# Tracer-corrected destruction and removal efficiency

## Statement

A gas stream containing SF₆ passes an inlet sampling point, an electrically heated oxidizer and an outlet sampling point. A non-reacting tracer is fed at molar flow $q$ upstream of both points. The SF₆ mole fractions are $c_{in}$ and $c_{out}$, and the tracer mole fractions are $t_{in}$ and $t_{out}$. The destruction and removal efficiency, the fraction of the incoming SF₆ flow that doesn't reach the outlet point, is

$$
D = 1-\frac{c_{out}}{c_{in}}\,\frac{t_{in}}{t_{out}} .
$$

The premises are:

1. The flow is steady, and the gas is well mixed at each sampling point.
2. All tracer passing the inlet point also passes the outlet point.
3. Gas added between the points contains neither tracer nor SF₆.
4. At each point, both mole fractions refer to the same gas, either both wet or both dry.

Under these premises the amount of added air may be unknown. The tracer flow $q$ cancels from $D$. It is needed for the emitted SF₆ flow, which is $q\,c_{out}/t_{out}$.

## Smallest model

One perfectly mixed cell replaces the oxidizer. Its SF₆ balance can be solved without using the tracer, so it tests the statement independently. All flows are molar. The inlet flow $Q$ includes the tracer, its remainder is nitrogen, and humid air enters the cell at flow $A$.

| Quantity | Value | Status |
|---|---|---|
| Inlet flow $Q$ | 0.03 mol/s | given |
| Inlet SF₆ fraction $c_{in}$ | 0.01 | given |
| Tracer flow $q$ | 1.5 × 10⁻⁴ mol/s | given |
| Air flow $A$ | 0.04 mol/s | given |
| Water mole fraction of the air | 0.03 | given |
| Cell volume $V$ | 0.02 m³ | given |
| Cell temperature $T$ | 1400 K | given |
| Cell pressure $p$ | 100 kPa | given |
| Rate constant $k$ | 5 s⁻¹ | assumed |

The model assumes ideal gas, destruction of first order in SF₆, and the single overall reaction

$$
\mathrm{SF_6+3\,H_2O\rightarrow SO_3+6\,HF}.
$$

Four moles of gas become seven, so each mole of SF₆ destroyed adds $\nu=3$ moles to the flow. The air supplies more water than complete destruction would consume.

The cell holds $n=pV/(RT)$ moles of gas. With $K=kn$ and $F=c_{in}Q$, the solution is

$$
c_{out}=\frac{2F}{b+\sqrt{b^2+4\nu KF}},\qquad b=Q+A+K,
$$

$$
D=\frac{Kc_{out}}{F}=\frac{K}{K+G},\qquad G=Q+A+\nu Kc_{out},
$$

where $G$ is the total outlet flow. Here $n$ is 0.172 mol and $K$ is 0.859 mol/s.

The table compares the given air flow with a second, doubled one. The inlet tracer fraction is 0.00500 in both cases.

| Quantity | First air flow | Second air flow |
|---|---|---|
| $A$ in mol/s | 0.04 | 0.0800 |
| $G$ in mol/s | 0.07083 | 0.1108 |
| $c_{out}$ | 3.226 × 10⁻⁴ | 3.093 × 10⁻⁴ |
| $t_{out}$ | 0.002118 | 0.001354 |
| $D$ from the reaction rate, $Kc_{out}/F$ | 92.38 % | 88.58 % |
| $D$ from the tracer formula | 92.38 % | 88.58 % |
| Uncorrected $1-c_{out}/c_{in}$ | 96.77 % | 96.91 % |

The rate and the tracer formula agree in each column. Doubling the air lowers the efficiency of this cell, while the uncorrected figure rises. These efficiencies rest on the assumed rate constant and belong to the model.

How far does the uncorrected figure depart from the tracer-corrected efficiency as more air enters the cell? The plot shows both against the air flow $A$, with $Q$ held at 0.03 mol/s, $c_{in}$ at 0.01 and $K$ at 0.859 mol/s. The gap widens with dilution, because $D$ falls while $1-c_{out}/c_{in}$ rises slightly.

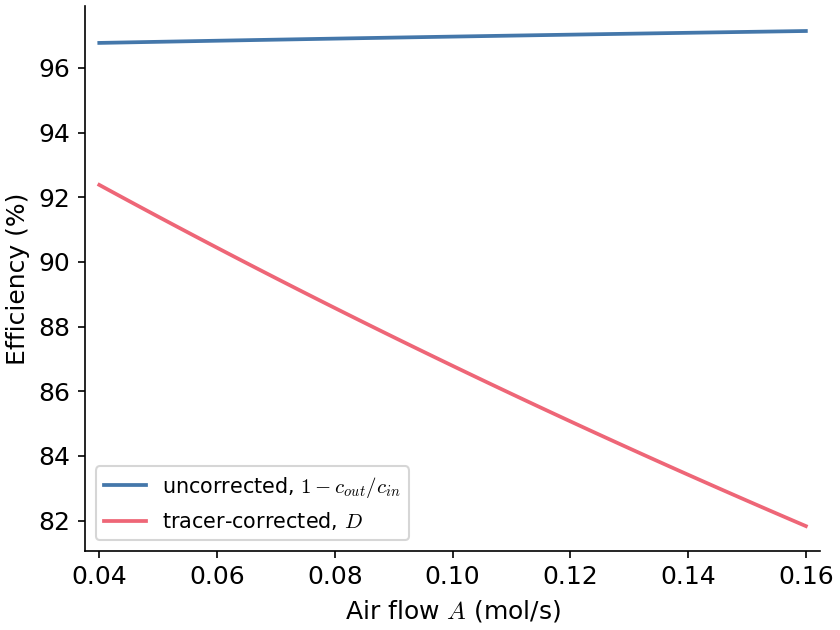

## Proof of the general statement

Let $Q_{in}$ and $Q_{out}$ be the total molar flows at the two sampling points. By definition,

$$
D=1-\frac{c_{out}Q_{out}}{c_{in}Q_{in}} .
$$

Conservation of the tracer gives

$$
t_{in}Q_{in}=q=t_{out}Q_{out}
\quad\Longrightarrow\quad
\frac{Q_{out}}{Q_{in}}=\frac{t_{in}}{t_{out}} .
$$

Substitution yields the stated formula. The ratio $Q_{out}/Q_{in}$ includes both the added gas and the change in mole number by reaction, so neither has to be known separately.

Removing water, HF and SO₃ from the outlet sample, without loss of SF₆ or tracer, multiplies $c_{out}$ and $t_{out}$ by the same factor. Their ratio, and hence $D$, stays the same.

## Proof of the model solution

In a perfectly mixed cell the outlet composition equals the composition inside. SF₆ is therefore destroyed at the rate $knc_{out}=Kc_{out}$. The total outlet flow is the sum of the entering flows and the moles gained by reaction:

$$
G=Q+A+\nu Kc_{out}.
$$

The steady SF₆ balance, inflow equal to outflow plus destruction, reads

$$
F=Gc_{out}+Kc_{out}
\quad\Longrightarrow\quad
\nu Kc_{out}^2+(Q+A+K)c_{out}-F=0 .
$$

For positive $c_{out}$ the left side of the quadratic equation rises steadily from $-F$, so there is one positive root. Multiplying the numerator and denominator of the usual root formula by $b+\sqrt{b^2+4\nu KF}$ gives the form stated above. Since $F=(G+K)c_{out}$, the destroyed fraction $Kc_{out}/F$ equals $K/(K+G)$.

The tracer formula is now evaluated with $c_{in}=F/Q$, $t_{in}=q/Q$ and $t_{out}=q/G$:

$$
1-\frac{c_{out}}{F/Q}\,\frac{q/Q}{q/G}
=1-\frac{Gc_{out}}{F}
=\frac{Kc_{out}}{F}.
$$

This is the efficiency obtained from the reaction rate, for every $A$, $K$ and $\nu$ in the model.

The effect of more air follows from the same balance. Eliminating $c_{out}$ gives

$$
G-\frac{\nu KF}{K+G}=Q+A .
$$

The left side increases with $G$, so $G$ increases with $A$. At fixed $K$ and $F$, the efficiency $K/(K+G)$ then decreases.

## Consequences for emission accounting

**Dilution error.** Without the tracer correction, the apparent efficiency is

$$
1-\frac{c_{out}}{c_{in}}=1-(1-D)\frac{Q_{in}}{Q_{out}} .
$$

It exceeds $D$ whenever $Q_{out}>Q_{in}$ and some SF₆ survives.

**Emitted mass.** With molecular mass $m$, the emitted mass flow is $mN_A q\,c_{out}/t_{out}$. For $m=$ 146.06 amu and the first air flow, the model emits 3.34 mg/s of SF₆.

**Tracer in the added air.** Suppose that the air carries tracer at mole fraction $t_A$, contrary to premise 3. The outlet tracer flow becomes $q+At_A$, and the formula returns

$$
D_{app}=1-(1-D)\frac{q}{q+At_A},
$$

which is too high if some SF₆ survives. For an assumed $t_A$ of 5 × 10⁻⁴ and the first air flow, the model gives 93.28 % instead of 92.38 %. Multiplying the apparent surviving fraction $1-D_{app}$ by $(q+At_A)/q$ restores the correct surviving fraction.